# Appendix: The Herring formula and the splitting in a symmetric double well

## A.1 Premises and conventions

A particle of constant mass $m$ moves on a line with the Hamiltonian

$$H=-\frac{\hbar^2}{2m}\frac{d^2}{dx^2}+V(x).\tag{1}$$

The potential is real, smooth and even, and it grows without bound as $|x|\to\infty$. It has three stationary points: two minima at $x=\pm a$, with $V(\pm a)=0$ and $V''(\pm a)=m\omega_0^2>0$, and a maximum $V(0)=V_0$. When the mass is varied, $V$ is held fixed.

By the Sturm oscillation theorem the spectrum is discrete and nondegenerate, and the eigenfunction of index $j=0,1,2,\dots$ has $j$ nodes. Since $H$ commutes with reflection, that eigenfunction has parity $(-1)^j$. Doublet $n$ consists of the even state $\psi_+$ with $j=2n$ and the odd state $\psi_-$ with $j=2n+1$. Both are taken real and normalised on the whole line. Their energies are $E_+$ and $E_-$, and the splitting is the full distance between them,

$$\Delta E=E_--E_+>0.$$

A prime denotes $d/dx$.

## A.2 The Herring formula

Multiply the Schrödinger equation for $\psi_-$ by $\psi_+$, multiply that for $\psi_+$ by $\psi_-$, and subtract. The potential cancels:

$$\Delta E\,\psi_+\psi_-=-\frac{\hbar^2}{2m}\left(\psi_+\psi_-''-\psi_-\psi_+''\right)=-\frac{\hbar^2}{2m}\frac{d}{dx}\left(\psi_+\psi_-'-\psi_-\psi_+'\right).$$

Integrate from $0$ to $\infty$. The bound states and their derivatives vanish at infinity, and parity gives $\psi_-(0)=0$ and $\psi_+'(0)=0$. Hence

$$\Delta E\,S=\frac{\hbar^2}{2m}\,\psi_+(0)\,\psi_-'(0),\qquad S=\int_0^\infty\psi_+\psi_-\,dx.\tag{2}$$

Neither factor $\psi_+(0)$ nor $\psi_-'(0)$ can be zero, because a solution whose value and slope both vanish at one point vanishes identically. Thus $S\neq0$, and we choose the relative sign of the two states so that $S>0$.

Now define the normalised function

$$\psi_0(x)=\frac{\psi_+(x)+\psi_-(x)}{\sqrt2},\qquad\text{so that}\qquad\psi_\pm(x)=\frac{\psi_0(x)\pm\psi_0(-x)}{\sqrt2}.\tag{3}$$

It follows that $\psi_+(0)=\sqrt2\,\psi_0(0)$, that $\psi_-'(0)=\sqrt2\,\psi_0'(0)$, and that $\psi_+\psi_-=\tfrac12[\psi_0(x)^2-\psi_0(-x)^2]$. Let $P=\int_{-\infty}^0\psi_0^2\,dx$ be the weight of $\psi_0$ on the left. Then $S=\tfrac12(1-2P)$, and the choice $S>0$ places most of $\psi_0$ on the right. Substitution in Eq. (2) gives, with no approximation,

$$\Delta E=\frac{2\hbar^2}{m}\,\frac{\psi_0(0)\,\psi_0'(0)}{1-2P}.\tag{4}$$

If $\psi_0$ is localised in the right well, $P\ll1$, this becomes the Herring formula

$$\boxed{\Delta E=\frac{2\hbar^2}{m}\,\psi_0(0)\,\psi_0'(0).}\tag{5}$$

Here $\psi_0$ has unit norm in one well. For the function localised in the left well the slope at the origin is reversed, and Eq. (5) acquires a minus sign.

## A.3 Semiclassical evaluation

For an energy $0<E<V_0$, let $b$ and $c$ be the inner and outer turning points of the right well, with $0<b<a<c$. Write $p=\sqrt{2m(E-V)}$ in the well and $|p|=\sqrt{2m(V-E)}$ in the barrier. Define the phase integral of one well and the exponent of the whole barrier,

$$J=\frac1\hbar\int_b^c p\,dx,\qquad K=\frac1\hbar\int_{-b}^{b}|p|\,dx,\tag{6}$$

together with the two times

$$T=\frac{2\pi}{\omega}=2\int_b^c\frac{m\,dx}{p},\qquad\tau=\int_{-b}^{b}\frac{m\,dx}{|p|}.\tag{7}$$

Thus $\omega$ is the angular frequency of the classical motion in one well at energy $E$. Three further premises are used.

- **(S1)** The WKB condition $\hbar\,\big|d|p|/dx\big|\ll|p|^2$ holds outside small neighbourhoods of the turning points, within which $V$ can be taken as linear.
- **(S2)** The barrier is opaque, $K\gg1$. Terms of relative order $e^{-K}$ are dropped, and the WKB forms of both members of the doublet are evaluated at one energy $E$.
- **(S3)** The well holds many oscillations of the wave function, $n\gg1$.

**The function in the barrier.** Put $u(x)=\hbar^{-1}\int_0^x|p|\,dx'$, so that $u$ is odd and $u(b)=K/2$. By (S1) the solutions in the barrier are combinations of $|p|^{-1/2}e^{\pm u}$, and parity selects

$$\psi_+=\frac{A_+\cosh u}{\sqrt{|p|}},\qquad\psi_-=\frac{A_-\sinh u}{\sqrt{|p|}}.$$

Towards $x=b$ both hyperbolic functions equal $e^u/2$, up to a relative term $e^{-2u}$ of order $e^{-K}$. By (S2) the two states therefore continue into the right well as the same function, multiplied by $A_+$ and $A_-$ respectively. Each has weight $\tfrac12$ there, and $S>0$, so $A_+=A_-$. In the sum (3) the terms in $e^{-u}$ then cancel. With a new constant $C$,

$$\psi_0(x)=\frac{C}{2\sqrt{|p|}}\exp\left(-\frac1\hbar\int_x^b|p|\,dx'\right),\qquad-b<x<b.\tag{8}$$

To the same order $\psi_0$ vanishes in the left well, and for $-b<x<0$ its square carries a factor no larger than $e^{-K}$. The weight $P$ is therefore dropped under (S2), and Eq. (5) applies.

**The function in the well.** The Airy connection formula at a linear turning point continues Eq. (8) into

$$\psi_0(x)=\frac{C}{\sqrt p}\cos\left(\frac1\hbar\int_b^xp\,dx'-\frac\pi4\right),\qquad b<x<c.$$

Decay beyond $c$ requires, by the same formula, a multiple of $p^{-1/2}\cos(\hbar^{-1}\int_x^cp\,dx'-\pi/4)$. The arguments of the two cosines add up to $J-\pi/2$. The cosines are proportional for all $x$ when this sum is a multiple of $\pi$, which gives the Bohr–Sommerfeld rule

$$J(E)=\pi\nu,\qquad\nu=n+\tfrac12.\tag{9}$$

The function has $n$ nodes in the well, so this $n$ is the doublet index of Section A.1.

**Normalisation.** By (S3) the norm is taken over the allowed region, with the squared cosine replaced by its mean $\tfrac12$:

$$1=\frac{C^2}{2}\int_b^c\frac{dx}{p}=\frac{C^2T}{4m},\qquad C^2=\frac{2m\omega}{\pi}.\tag{10}$$

**The splitting.** At the origin the integral in Eq. (8) covers half the barrier. The prefactor $|p|^{-1/2}$ has zero slope there because $V'(0)=0$. Consequently

$$\psi_0(0)=\frac{C\,e^{-K/2}}{2\sqrt{|p(0)|}},\qquad\psi_0'(0)=\frac{|p(0)|}{\hbar}\,\psi_0(0).$$

The momentum $|p(0)|$ cancels in the product, and Eq. (5) yields

$$\Delta E=\frac{\hbar C^2}{2m}\,e^{-K}.\tag{11}$$

Inserting Eq. (10), we obtain under (S1)–(S3)

$$\boxed{\Delta E=\frac{\hbar\omega}{\pi}\,e^{-K},}\tag{12}$$

with $\omega$ and $K$ evaluated at the energy fixed by Eq. (9).

## A.4 The prefactor for low levels

Equation (11) rests on the form of the function in the barrier and does not use (S3). For low levels we keep it and determine $C$ anew. Let $n$ be fixed and let $m$ be so large that the oscillator length $\ell=\sqrt{\hbar/m\omega_0}$ is much smaller than $a$. The well is then parabolic over the extent of the state, with $E=\nu\hbar\omega_0$ and $\omega=\omega_0$ to leading order.

Put $\xi=(a-x)/\ell$. The cubic term of $V$ contributes an amount of order $\xi^3\ell/a$ to the exponent of the wave function. There is thus a range $\sqrt{2\nu}\ll\xi\ll(a/\ell)^{1/3}$ in which both the oscillator eigenfunction and Eq. (8) hold. In this range the Hermite polynomial reduces to its leading term $(2\xi)^n$, and the normalised oscillator function gives

$$\psi_0^2\simeq\frac{2^n}{\sqrt\pi\,n!\,\ell}\,\xi^{2n}e^{-\xi^2}.\tag{13}$$

In Eq. (8) we have $|p|=(\hbar/\ell)\sqrt{\xi^2-2\nu}$, and the integral in the exponent is

$$\int_{\sqrt{2\nu}}^{\xi}\sqrt{t^2-2\nu}\,dt=\frac\xi2\sqrt{\xi^2-2\nu}-\nu\,\operatorname{arcosh}\frac{\xi}{\sqrt{2\nu}}\simeq\frac{\xi^2}{2}-\frac\nu2-\nu\ln\left(\xi\sqrt{\frac2\nu}\right).$$

With $|p|\simeq\hbar\xi/\ell$ in the prefactor and $2\nu-1=2n$, the square of Eq. (8) becomes

$$\psi_0^2\simeq\frac{C^2\ell}{4\hbar}\left(\frac{2e}{\nu}\right)^{\nu}\xi^{2n}e^{-\xi^2}.\tag{14}$$

Equations (13) and (14) have the same dependence on $\xi$. Equating their coefficients and using $\hbar/\ell^2=m\omega_0$ gives $C^2=(2m\omega_0/\pi)\,g_n$, so that Eq. (11) reads

$$\Delta E_n=g_n\,\frac{\hbar\omega}{\pi}\,e^{-K},\qquad g_n=\frac{\sqrt{2\pi}}{n!}\left(\frac{\nu}{e}\right)^{\nu}.\tag{15}$$

The first factors are $g_0=\sqrt{\pi/e}$ = 1.075, $g_1$ = 1.028 and $g_2$ = 1.017. By Stirling's formula $g_n\to1$ as $n\to\infty$. Equation (15) therefore covers both the limit of large mass at fixed $n$ and the regime of Eq. (12).

## A.5 Dependence on level and mass

Differentiate Eq. (6) with respect to $E$. The motion of the turning points contributes nothing, since the integrands vanish there, and so

$$\frac{\partial J}{\partial E}=\frac{T}{2\hbar},\qquad\frac{\partial K}{\partial E}=-\frac\tau\hbar.\tag{16}$$

Treating $n$ as continuous in Eq. (9) gives $dE/dn=2\pi\hbar/T=\hbar\omega$. Hence

$$\frac{dK}{dn}=-\omega\tau.\tag{17}$$

The factor $e^{-K}$ grows with the vibrational level at the logarithmic rate $\omega\tau$.

At fixed energy both $J$ and $K$ are proportional to $\sqrt m$. Holding $J=\pi\nu$ fixed while the mass changes requires $J/2+(T/2\hbar)\,dE/d\ln m=0$, that is, $dE/d\ln m=-\nu\hbar\omega/2$. At fixed $n$, therefore,

$$\frac{dK}{d\ln m}=\frac K2+\frac{\nu\,\omega\tau}{2}.\tag{18}$$

Both terms are positive. The first comes from the factor $\sqrt m$ in the momentum, and the second from the sinking of the level in the well. As $m\to\infty$ at fixed $n$, the energy tends to zero and $K/K_0\to1$, where

$$K_0=\frac{\sqrt{2m}}{\hbar}\int_{-a}^{a}\sqrt{V}\,dx.\tag{19}$$

The prefactor in Eq. (15) varies as a power of $m$ in this limit. The leading term of $\ln\Delta E_n$ is thus $-K_0$, which is linear in $\sqrt m$.

## A.6 The quartic double well

Take

$$V(x)=V_0\left(1-\frac{x^2}{a^2}\right)^2,\qquad\omega_0^2=\frac{8V_0}{ma^2},\qquad K_0=\frac{4a\sqrt{2mV_0}}{3\hbar}=\frac{16V_0}{3\hbar\omega_0}.\tag{20}$$

With $y=x/a$ and $s=\sqrt{E/V_0}$, the turning points are $y_1=\sqrt{1-s}$ and $y_2=\sqrt{1+s}$, and $V-E=V_0(y_1^2-y^2)(y_2^2-y^2)$. Define the parameter $\mu=(1-s)/(1+s)$ and the complete elliptic integrals

$$\mathcal K(\mu)=\int_0^{\pi/2}\frac{d\theta}{\sqrt{1-\mu\sin^2\theta}},\qquad\mathcal E(\mu)=\int_0^{\pi/2}\sqrt{1-\mu\sin^2\theta}\,d\theta.$$

Substitute $y=y_1\sin\theta$ in the barrier and $y^2=y_2^2-2s\sin^2\theta$ in the well. Equation (7) becomes

$$\tau=\frac{4\,\mathcal K(\mu)}{\omega_0\sqrt{1+s}},\qquad\omega=\frac{\pi\omega_0\sqrt{1+s}}{2\,\mathcal K(1-\mu)}.\tag{21}$$

Since $dE=2V_0s\,ds$, Eq. (16) takes the form

$$\frac{dJ}{ds}=\frac{3K_0\,s\,\mathcal K(1-\mu)}{4\sqrt{1+s}},\qquad\frac{dK}{ds}=-\frac{3K_0\,s\,\mathcal K(\mu)}{2\sqrt{1+s}}.\tag{22}$$

The boundary values are $J=0$ at $s=0$ and $K=0$ at $s=1$. The solutions, as differentiation confirms, are

$$J=\frac{K_0}{2}\sqrt{1+s}\,\big[\mathcal E(1-\mu)-(1-s)\,\mathcal K(1-\mu)\big],\qquad K=K_0\sqrt{1+s}\,\big[\mathcal E(\mu)-s\,\mathcal K(\mu)\big].\tag{23}$$

The phase integral increases with $s$ and reaches $K_0/\sqrt2$ at the barrier top. Equation (9) therefore has a solution below the top when $\pi\nu<K_0/\sqrt2$.

For large $K_0$ at fixed $n$, $s$ is small, so that $\mathcal K(1-\mu)\simeq\pi/2$ and $\mathcal K(\mu)\simeq\tfrac12\ln(8/s)$. Integrating Eq. (22) from $s=0$, where $K=K_0$, gives

$$J\simeq\frac{3\pi}{16}K_0s^2,\qquad K\simeq K_0-\frac{3}{16}K_0s^2\left(1+\ln\frac{64}{s^2}\right).$$

Equation (9) then fixes $s^2\simeq16\nu/(3K_0)$. The terms omitted from $K$ are at most of order $K_0s^3\ln(1/s)$, which tends to zero as $K_0\to\infty$. Thus $e^{-K}\simeq e^{-K_0}(12eK_0/\nu)^\nu$. The factor $(e/\nu)^\nu$ cancels against its inverse in $g_n$, and Eq. (15) becomes

$$\Delta E_n\simeq\hbar\omega_0\sqrt{\frac2\pi}\;\frac{(12K_0)^{n+1/2}}{n!}\,e^{-K_0}.\tag{24}$$

Because $K_0\propto m^{1/2}$ and $\omega_0\propto m^{-1/2}$, two consequences follow in this limit, with $m_1$ a reference mass that is also large:

$$\frac{\Delta E_{n+1}}{\Delta E_n}\simeq\frac{12K_0}{n+1},\qquad\ln\frac{\Delta E_n(m)}{\Delta E_n(m_1)}\simeq-K_0(m_1)\left(\sqrt{\frac{m}{m_1}}-1\right)+\frac{2n-1}{4}\ln\frac{m}{m_1}.\tag{25}$$

## A.7 Numerical illustration: a model of H₃O⁺ inversion

In the model the three hydrogen atoms form a rigid equilateral triangle, and the oxygen atom moves along its axis at a signed distance $x$ from its plane. Separating the centre of mass leaves the reduced mass

$$m=\frac{3m_{\rm H}m_{\rm O}}{3m_{\rm H}+m_{\rm O}}.$$

The given masses $m_{\rm H}$ = 1.008 amu and $m_{\rm O}$ = 15.995 amu yield $m$ = 2.543 amu. The potential is that of Eq. (20), with an assumed barrier $V_0/hc$ = 750 cm⁻¹ and an assumed distance $a$ = 0.3 Å. In this section $hc$ is Planck's constant times the speed of light. All results below belong to this model.

These parameters give $\hbar\omega_0/hc$ = 940 cm⁻¹ and $K_0$ = 4.25. Replacing hydrogen by deuterium, of mass 2.014 amu, in the same potential gives $m$ = 4.385 amu and $K_0$ = 5.59. For both masses $K_0/\sqrt2$ lies between $\pi/2$ and $3\pi/2$, so Eq. (9) places one doublet below the barrier top. To display the dependence on level we add a hypothetical mass 16 times the first, for which $K_0$ = 17.0.

For each row of the table, $s$ is found from Eqs. (9) and (23), $K$ from Eq. (23), and $\omega$ from Eq. (21). The last column comes from diagonalising Eq. (1) in a basis of 60 sinc functions, centred on a symmetric grid of spacing 0.08 $a$, with the potential taken diagonal on the grid. A basis of 80 functions at spacing 0.07 $a$ reproduces these splittings to one part in $10^4$. Energies are divided by $hc$ and given in cm⁻¹.

| Mass | $n$ | $E$ | $\hbar\omega$ | $K$ | $\Delta E$, Eq. (12) | $\Delta E$, Eq. (15) | $\Delta E$, diagonalisation |
|---|---|---|---|---|---|---|---|
| H₃O⁺ | 0 | 438 | 803 | 1.54 | 54.7 | 58.8 | 53.6 |
| D₃O⁺ | 0 | 340 | 641 | 2.71 | 13.6 | 14.6 | 13.8 |
| 16-fold | 0 | 116 | 228 | 13.5 | 9.60 × 10⁻⁵ | 1.03 × 10⁻⁴ | 1.02 × 10⁻⁴ |
| 16-fold | 1 | 335 | 211 | 8.36 | 0.0157 | 0.0161 | 0.0159 |
| 16-fold | 2 | 536 | 188 | 4.17 | 0.927 | 0.942 | 0.918 |

For the lowest doublet of the heavy mass, $K$ exceeds 10. Equation (12) gives 0.939 times the splitting from diagonalisation, and the factor $g_0$ brings this ratio to 1.01. Equation (15) lies within 5 per cent of the last column for all three heavy-mass doublets. In that column the splitting rises by a factor of 156 from $n=0$ to $n=1$, and by a further factor of 57.7 from $n=1$ to $n=2$, as $K$ falls in accordance with Eq. (17).

The splitting climbs almost exponentially with the energy, and more steeply the larger the mass, as the figure shows for the three masses at fixed $V_0/hc$ = 750 cm⁻¹ and $a$ = 0.3 Å. The curves are Eq. (12) with $E$ treated as continuous, and the points are the five splittings from diagonalisation, placed at the energies fixed by Eq. (9). Although these splittings span nearly six orders of magnitude, the largest deviation of a curve from its points is 6 per cent.

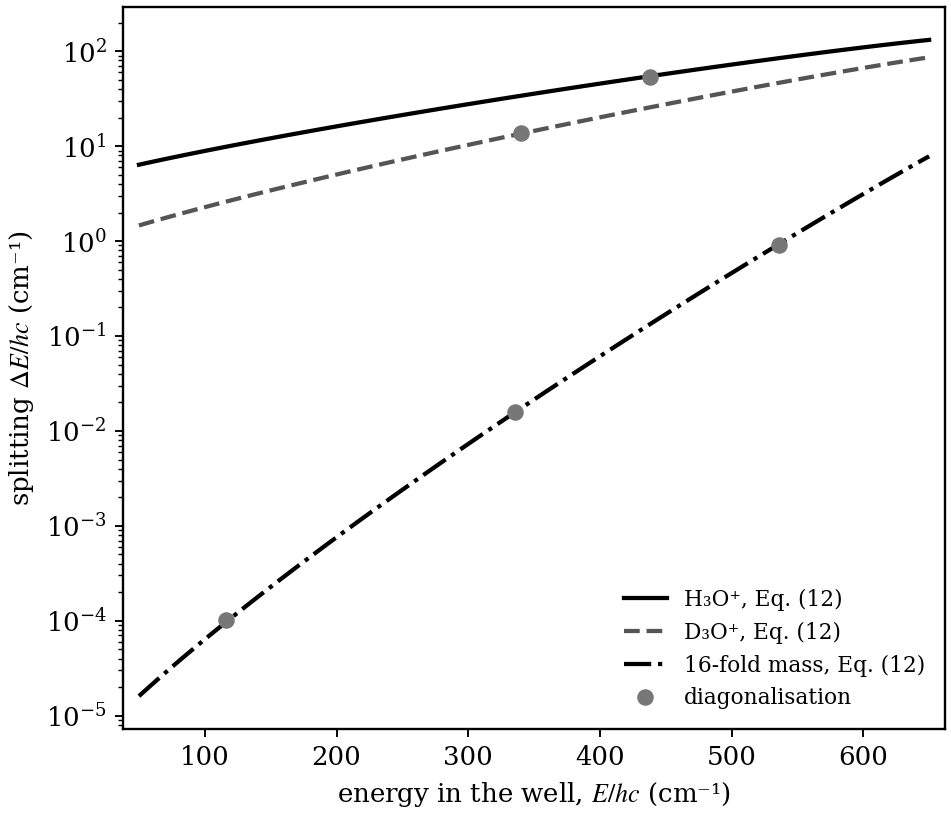

Deuteration raises $K$ by 1.17, in the direction required by Eq. (18), and divides the splitting from diagonalisation by 3.88. For the H₃O⁺ masses $K$ is below 2, outside the limit assumed in (S2), and Eqs. (12) and (15) give 1.02 and 1.10 times the result of diagonalisation. The inversion splitting of the H₃O⁺ model is 54.7 cm⁻¹ from Eq. (12) and 53.6 cm⁻¹ from diagonalisation.